\section*{Newton--Raphson relaxation of a Morse bond}

\subsection*{Model and conventions}

A diatomic molecule has bond length $r$, equilibrium length $r_e$ and stretch $x=r-r_e$. Its energy is
\begin{equation}\label{eq:V}
V(x)=D\left(1-e^{-ax}\right)^2,\qquad D>0,\quad a>0 .
\end{equation}
A model of O$_2$ is defined by the assumed parameters $D=5$ eV, $a=2.5$ \AA$^{-1}$ and $r_e=1.2$ \AA. Every number below is the model's.

The premises are one coordinate, derivatives free of noise, and full steps with no line search and no cap on their length. Primes denote derivatives with respect to the argument, and the force is $-V'$. A Newton--Raphson step goes to the stationary point of the parabola that matches $V$, $V'$ and $V''$ at the current point:
\begin{equation}\label{eq:newton}
x_{n+1}=x_n-\frac{V'(x_n)}{V''(x_n)} .
\end{equation}
A run stops at the first $n$ with $|V'(x_n)|<F_{\rm tol}=0.01$ eV/\AA. This $n$ is its step count. The reference run starts at the stretch $x_0=0.1$ \AA.

\subsection*{Question}

Make one change at a time to the reference run:
\begin{itemize}
\item[(a)] double the well depth $D$;
\item[(b)] halve the initial stretch;
\item[(c)] start compressed by the same distance;
\item[(d)] multiply the range parameter $a$ by $6/5$;
\item[(e)] double the initial stretch;
\item[(f)] triple the initial stretch;
\item[(g)] replace $V''(x_n)$ in every step by the curvature at the minimum;
\item[(h)] take the Newton steps in the coordinate $1/r$.
\end{itemize}
A tilde marks the changed run. The response is the ratio of the errors left by the first step,
\begin{equation}
\rho=\tilde x_1/x_1 .
\end{equation}
Predict the sign and size of $\rho$ by reasoning. Then calculate $\rho$ and the step count, and decide whether the run finds the minimum.

\subsection*{Error recursion}

Let $V$ have four continuous derivatives near a minimum $x_*$ with $V''(x_*)>0$, and put $\varepsilon_n=x_n-x_*$. Taylor's theorem about $x_n$ gives, for some $\xi_n$ between $x_n$ and $x_*$,
\begin{equation}
0=V'(x_*)=V'(x_n)-\varepsilon_nV''(x_n)+\tfrac12\varepsilon_n^2V'''(\xi_n).
\end{equation}
Divide by $V''(x_n)$ and use \eqref{eq:newton}:
\begin{equation}\label{eq:rec}
\varepsilon_{n+1}=\frac{V'''(\xi_n)}{2V''(x_n)}\,\varepsilon_n^2
=C\varepsilon_n^2+O(\varepsilon_n^3),\qquad
C=\frac{V'''(x_*)}{2V''(x_*)} .
\end{equation}
For the Morse bond $x_*=0$, so the error is $x_n$ itself. With $u=e^{-ax}$,
\begin{equation}\label{eq:der}
V'=2Da\,u(1-u),\quad V''=2Da^2u(2u-1),\quad V'''=2Da^3u(1-4u).
\end{equation}
At the minimum $u=1$, the curvature is $k=2Da^2$ and $V'''=-6Da^3$. Hence
\begin{equation}\label{eq:quad}
C=-\frac{3a}{2},\qquad x_{n+1}=-\frac{3a}{2}\,x_n^2+O(x_n^3).
\end{equation}
A small error of either sign is followed by a compressed bond. The model has $k=62.5$ eV/\AA$^2$ and $C=-3.75$ \AA$^{-1}$.

\subsection*{The full map}

Put $y=ax$ and $w=e^{y}$. Equations \eqref{eq:newton} and \eqref{eq:der} give a map without parameters:
\begin{equation}\label{eq:map}
y_{n+1}=N(y_n),\qquad N(y)=y-\frac{w-1}{2-w}=y+1-\frac{1}{2-e^{y}} .
\end{equation}
It has a pole at $y_i=\ln2$, the inflection point $x_i=\ln2/a$ where $V''=0$. Differentiation gives $N(0)=N'(0)=0$ and
\begin{equation}
B(y)\equiv-N''(y)=\frac{w(2+w)}{(2-w)^3} .
\end{equation}
Taylor's theorem with the integral remainder then gives, for $y<\ln2$,
\begin{equation}\label{eq:g}
N(y)=-y^2g(y),\qquad g(y)=\int_0^1(1-t)\,B(ty)\,dt .
\end{equation}
For $0<w<2$ the numerator of $B$ rises with $w$ and the denominator falls, both being positive. So $B$ is positive and increasing, and so is $g$. At the pole $g\to\infty$. From $B(0)=3$ and $B'(0)=13$,
\begin{equation}\label{eq:gser}
g(y)=\frac32+\frac{13}{6}\,y+O(y^2).
\end{equation}
In the original units the first step is
\begin{equation}\label{eq:first}
x_1=-a\,g(ax_0)\,x_0^2\qquad(x_0<x_i).
\end{equation}
Equation \eqref{eq:quad} supplies the size of a response at leading order. The growth of $g$ in \eqref{eq:first} tells on which side of that estimate the full result lies.

\subsection*{The basin}

\emph{Compressed bond, $y<0$.} The step $N-y=(1-w)/(2-w)$ lies between $0$ and $1/2$, and $N<0$ by \eqref{eq:g}. The iterates rise and are bounded by zero. They converge to a point where the step vanishes, which is $y=0$. Each step is shorter than $1/(2a)$, however strong the compression.

Here $N'>0$, because $N''<0$ and $N'(0)=0$. Of two compressed iterates, the one nearer the minimum therefore stays nearer at every later step. It also has the smaller force, since $|V'|=2Da\,u(u-1)$ grows with $u>1$.

\emph{Stretched bond, $0<y<\ln2$.} By \eqref{eq:g} the step overshoots to $N<0$, and the previous case takes over. The overshoot diverges as $y$ approaches $\ln2$.

\emph{Beyond the inflection, $y>\ln2$.} Now $V'>0$ and $V''<0$, so the local parabola has a maximum and the step points uphill:
\begin{equation}\label{eq:out}
N-y=1+\frac{1}{w-2}>1 .
\end{equation}
The iterates run to infinity, with $V\to D$ and $V'\to0$: the bond dissociates. Near the pole put $\delta=y-\ln2$, so that $w-2=2(e^\delta-1)$ and
\begin{equation}\label{eq:pole}
N-y=\frac{1}{2\delta}+\frac34+O(\delta).
\end{equation}
With \eqref{eq:V} taken on the whole real axis, the basin of the minimum is thus $x_0<\ln2/a$.

\subsection*{Three thresholds inside the basin}

Take a stretched start, $0<y_0<\ln2$.

\emph{Energy.} The first step raises $V$ when $e^{|y_1|}-1>1-e^{-y_0}$. Divide both sides by $y_0$. The left side becomes $y_0g(y_0)\,(e^{|y_1|}-1)/|y_1|$, which rises from zero to infinity. The right side falls from one. There is a single crossing $y_E$.

\emph{Error.} The ratio $|y_1|/y_0=y_0g(y_0)$ rises from zero to infinity. The first step enlarges the error beyond the single point $y_c$ where this ratio is one.

\emph{Bond length.} A bond needs $r>0$. The first step violates this from the point $y_r$ onward, where $N(y_r)=-ar_e$.

Solving the three conditions gives
\begin{equation}\label{eq:thr}
y_E=0.295,\quad y_c=0.340,\quad y_r=0.577,\quad y_i=0.693 .
\end{equation}
The value of $y_r$ depends on $ar_e$; the other three hold for every Morse bond. In the model the corresponding stretches are $x_E=0.118$ \AA, $x_c=0.136$ \AA, $x_r=0.231$ \AA\ and $x_i=0.277$ \AA. Starts with $-r_e<x_0<x_r$ converge with a positive bond length at every step.

The full Newton step is compared with the quadratic law \eqref{eq:quad} in the plot of $x_1$ against $x_0$ at $a=2.5$ \AA$^{-1}$. The two agree near the minimum, but because $g$ increases, a compressed start leaves a smaller error than $|C|x_0^2$ and a stretched start a larger one. Beyond $x_E$ the overshoot raises the energy, and at $x_c$ the full curve crosses the line $x_1=-|x_0|$, so that from there on the first step also enlarges the error.

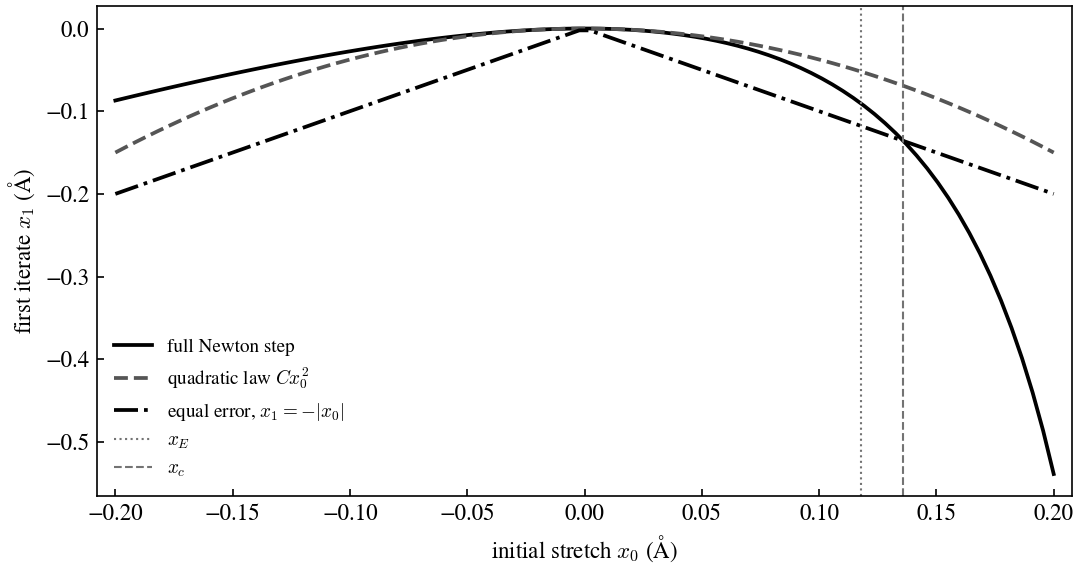

\subsection*{Reference run}

The start is $y_0=0.250$, below $y_E$. The first step should therefore overshoot, reduce the error and lower the energy. Iterating \eqref{eq:map} gives the table, whose third column is the estimate \eqref{eq:quad} from the preceding iterate.

\begin{center}
\begin{tabular}{ccccc}
$n$ & $x_n$ (\AA) & $Cx_{n-1}^2$ (\AA) & $V$ (eV) & $|V'|$ (eV/\AA)\\ \hline
0 & $0.1$ & -- & $0.245$ & $4.31$\\
1 & $-0.0587$ & $-0.0375$ & $0.125$ & $4.57$\\
2 & $-0.0107$ & $-0.0129$ & $0.00364$ & $0.693$\\
3 & $-4.10 \times 10^{-4}$ & $-4.26 \times 10^{-4}$ & $5.26 \times 10^{-6}$ & $0.0257$\\
4 & $-6.29 \times 10^{-7}$ & $-6.30 \times 10^{-7}$ & $1.24 \times 10^{-11}$ & $3.93 \times 10^{-5}$
\end{tabular}
\end{center}

The step count is 4. The first overshoot exceeds the quadratic estimate by the factor $\frac23g(y_0)=1.56$. By the last step $x_4/x_3^2=-3.744$ \AA$^{-1}$, within one per cent of $C$. The first step lowers the energy but raises the magnitude of the force.

Since $x_1<0$, a positive $\rho$ means that the changed run is also compressed after one step. A negative $\rho$ means that it is stretched.

\subsection*{(a) Well depth doubled}

\emph{Reasoning.} Slope and curvature are both proportional to $D$, which cancels in \eqref{eq:newton}. Every iterate and every threshold is unchanged, so $\rho=1$. The forces double, and the stopping test can respond to that.

\emph{Calculation.} The first iterate is again $-0.0587$ \AA. The force at $n=4$ becomes $7.86 \times 10^{-5}$ eV/\AA, still below the tolerance, and the count stays 4. It stays 4 for any factor on $D$ between $F_{\rm tol}/|V'(x_3)|=0.390$ and $F_{\rm tol}/|V'(x_4)|=254$, with the forces of the reference run.

On the compressed side $u(u-1)>|y|$, hence $|V'|>k|x|$. A run that stops there has $|x|<F_{\rm tol}/k$. Doubling $D$ halves this bound, from $1.60 \times 10^{-4}$ \AA\ to $8.00 \times 10^{-5}$ \AA.

\subsection*{(b) Stretch halved}

\emph{Reasoning.} The quadratic law gives a factor $1/4$. The smaller start also has the smaller $g$, so
\begin{equation}
0<\rho=\frac14\,\frac{g(y_0/2)}{g(y_0)}<\frac14 .
\end{equation}
The first iterate is compressed and nearer the minimum than before. The step count cannot rise.

\emph{Calculation.} Equation \eqref{eq:map} gives $\tilde x_1=-0.0114$ \AA\ and $\rho=0.195$. This first iterate lies within ten per cent of the second iterate of the reference run. The next two are $-4.71 \times 10^{-4}$ \AA\ and $-8.32 \times 10^{-7}$ \AA, and the count falls to 3.

\subsection*{(c) Compression in place of stretch}

\emph{Reasoning.} The leading term is even in $x_0$, so the first error keeps its sign and $\rho=1$ at that order. The cubic term breaks the symmetry. Since $g$ increases, the compressed start does better, and \eqref{eq:gser} estimates by how much:
\begin{equation}
\rho=\frac{g(-y_0)}{g(y_0)}<1,\qquad
\rho\approx\frac{9-13y_0}{9+13y_0}=0.47 .
\end{equation}
The minimum is approached from one side, without overshoot.

\emph{Calculation.} Here $\tilde x_1=-0.0275$ \AA\ and $\rho=0.469$. The next iterates are $-0.00259$ \AA\ and $-2.49 \times 10^{-5}$ \AA, and the count is 3. The initial energy is $0.403$ eV, against $0.245$ eV for the stretched start. The start of higher energy thus needs fewer steps.

\subsection*{(d) Range parameter multiplied by $6/5$}

\emph{Reasoning.} The coefficient $C$ is proportional to $a$, and the argument of $g$ grows as well:
\begin{equation}
\rho=\frac65\,\frac{g(6y_0/5)}{g(y_0)}>\frac65 .
\end{equation}
The stretches $x_E$, $x_c$ and $x_i$ shrink by the factor $5/6$. The scaled start $\tilde y_0=0.300$ now lies between $y_E$ and $y_c$. The first step should reduce the error and yet raise the energy. By (a), $\rho$ is the same if $D$ is lowered at the same time to hold $k$ fixed, so the response comes from the anharmonicity $V'''/V''$.

\emph{Calculation.} The first iterate is $\tilde x_1=-0.0794$ \AA, so $\rho=1.35$. The energy rises from $0.336$ eV to $0.361$ eV. The edge of the basin moves in to $0.231$ \AA. The run converges, and the count stays 4. A rise of the energy in one step therefore does not imply a start outside the basin.

\subsection*{(e) Stretch doubled}

\emph{Reasoning.} The quadratic law gives a factor 4, and the growth of $g$ adds to it:
\begin{equation}
\rho=4\,\frac{g(2y_0)}{g(y_0)}>4 .
\end{equation}
The start $\tilde y_0=0.500$ lies between $y_c$ and $y_r$. Error and energy should both grow in the first step, while the bond length stays positive. The return proceeds in steps shorter than $1/(2a)=0.200$ \AA, so it takes more than $2a(|\tilde x_1|-F_{\rm tol}/k)$ further steps. This bound on the cost is linear in the overshoot.

\emph{Calculation.} The first iterate is $\tilde x_1=-0.539$ \AA, so $\rho=9.18$. The bond length is then $0.661$ \AA\ and the energy is $40.5$ eV, above the dissociation limit $D$. The bound on the further steps is $2.69$. The next three iterates are $-0.369$, $-0.218$ and $-0.0999$ \AA. Three more steps give $-0.0275$, $-0.00258$ and $-2.46 \times 10^{-5}$ \AA. The run finds the minimum with a count of 7.

\subsection*{(f) Stretch tripled}

\emph{Reasoning.} The start $\tilde y_0=0.750$ lies beyond $\ln2$, where \eqref{eq:first} does not apply. The curvature is negative, the step points outward, and $\rho$ changes sign. The distance from the pole is $\delta=0.0569$. Equation \eqref{eq:pole} predicts
\begin{equation}
\tilde x_1\approx\frac1a\left(\tilde y_0+\frac{1}{2\delta}+\frac34\right)=4.1\ \mbox{\AA},
\end{equation}
that is, $\rho\approx-70$. The force decays as $2Da\,e^{-ax}$ at large stretch, so the stopping test will be met far from the minimum.

\emph{Calculation.} The full map gives $\tilde x_1=4.12$ \AA\ and $\rho=-70.2$. The energy there is $3.37 \times 10^{-4}$ eV below $D$. The force has magnitude $8.43 \times 10^{-4}$ eV/\AA, which is below $F_{\rm tol}$. The run stops after one step with the bond dissociated.

The curvature at that point is $-0.00211$ eV/\AA$^2$. A test that also demands $V''>0$ rejects it. By \eqref{eq:out} further steps would each lengthen the bond by more than $1/a$.

\subsection*{(g) Curvature fixed at $k$}

\emph{Reasoning.} The step is now $-V'(x_n)/k$. Near the minimum $V'=k(x+Cx^2)+O(x^3)$, so
\begin{equation}
x_{n+1}=-Cx_n^2+O(x_n^3)=+\frac{3a}{2}\,x_n^2+O(x_n^3).
\end{equation}
Convergence remains quadratic, with the sign reversed: $\rho=-1$ at leading order. The reason is that $V''$ falls between the minimum and the inflection. The curvature that would land on the minimum is $V'(x_0)/x_0$, the mean of $V''$ over $[0,x_0]$. The local curvature is below this mean and overshoots; $k$ is above it and falls short.

The full map is
\begin{equation}\label{eq:G}
y_{n+1}=G(y_n),\qquad G(y)=y-u(1-u),\qquad u=e^{-y}.
\end{equation}
For $y>0$ one has $0<u(1-u)<1-u<y$, hence $0<G(y)<y$. Every stretched start therefore converges monotonically to the minimum, including starts beyond the inflection. Also $G(0)=G'(0)=0$ and $G''=u(4u-1)<3$, so $G<\frac32y^2$. Together with $g(y_0)>\frac32$ this gives $-1<\rho<0$.

\emph{Calculation.} Equation \eqref{eq:G} gives $\tilde x_1=0.0311$ \AA\ and $\rho=-0.530$. The next iterates are $0.00341$ \AA\ and $4.34 \times 10^{-5}$ \AA, and the count is 3. From the start of (f), the same rule moves inward to $0.200$ \AA.

\subsection*{(h) Steps in the coordinate $1/r$}

\emph{Reasoning.} Let $q(x)$ be smooth with $q'\ne0$, and put $W(q)=V(x(q))$. Subscripts $q$ denote derivatives. At the minimum $V'=0$, so
\begin{equation}
W_{qq}=V''x_q^2,\qquad W_{qqq}=V'''x_q^3+3x_qx_{qq}V''.
\end{equation}
Apply \eqref{eq:rec} to $W$. The error in $q$ has the coefficient $Cx_q+3x_{qq}/(2x_q)$. To first order the error in $x$ is $x_q$ times the error in $q$, so its coefficient is smaller by one factor of $x_q$. With $x_{qq}/x_q^2=-q''/q'$ it is
\begin{equation}\label{eq:Cq}
\tilde C=C-\frac32\,\frac{q''}{q'}\bigg|_{x=0}.
\end{equation}
For $q=1/r$ the ratio $q''/q'$ is $-2/r_e$. The coordinate term opposes the Morse term, and at leading order
\begin{equation}
\tilde C=-\frac{3a}{2}+\frac{3}{r_e},\qquad
\rho\approx\frac{\tilde C}{C}=1-\frac{2}{ar_e}=0.333 .
\end{equation}
Because $ar_e>2$ in the model, the first step should still overshoot, but by less.

\emph{Calculation.} Here $W_q=-r^2V'$ and $W_{qq}=r^4V''+2r^3V'$. Taking the step $-W_q/W_{qq}$ in $q$ and inverting gives
\begin{equation}
x_{n+1}=x_n-\frac{V'(x_n)}{V''(x_n)+(3/r_n)V'(x_n)},\qquad r_n=r_e+x_n .
\end{equation}
The first iterate is $\tilde x_1=-0.0161$ \AA, so $\rho=0.275$. The next two are $-3.13 \times 10^{-4}$ \AA\ and $-1.22 \times 10^{-7}$ \AA, and the count is 3.

By \eqref{eq:Cq} the quadratic term vanishes for a coordinate with $q''/q'=-a$. One such coordinate is $q=1-e^{-ax}$. In it $W=Dq^2$ is a parabola, and one Newton step reaches the minimum from any start.

\subsection*{Answers}

\begin{center}
\begin{tabular}{lcccl}
Change & Predicted $\rho$ & Calculated $\rho$ & Steps & End point\\ \hline
(a) $2D$ & $1$ & $1$ & 4 & minimum\\
(b) $x_0/2$ & between $0$ and $1/4$ & $0.195$ & 3 & minimum\\
(c) $-x_0$ & about $0.47$ & $0.469$ & 3 & minimum\\
(d) $6a/5$ & above $6/5$ & $1.35$ & 4 & minimum\\
(e) $2x_0$ & above $4$ & $9.18$ & 7 & minimum\\
(f) $3x_0$ & about $-70$ & $-70.2$ & 1 & dissociated\\
(g) curvature $k$ & between $-1$ and $0$ & $-0.530$ & 3 & minimum\\
(h) $q=1/r$ & about $0.3$ & $0.275$ & 3 & minimum
\end{tabular}
\end{center}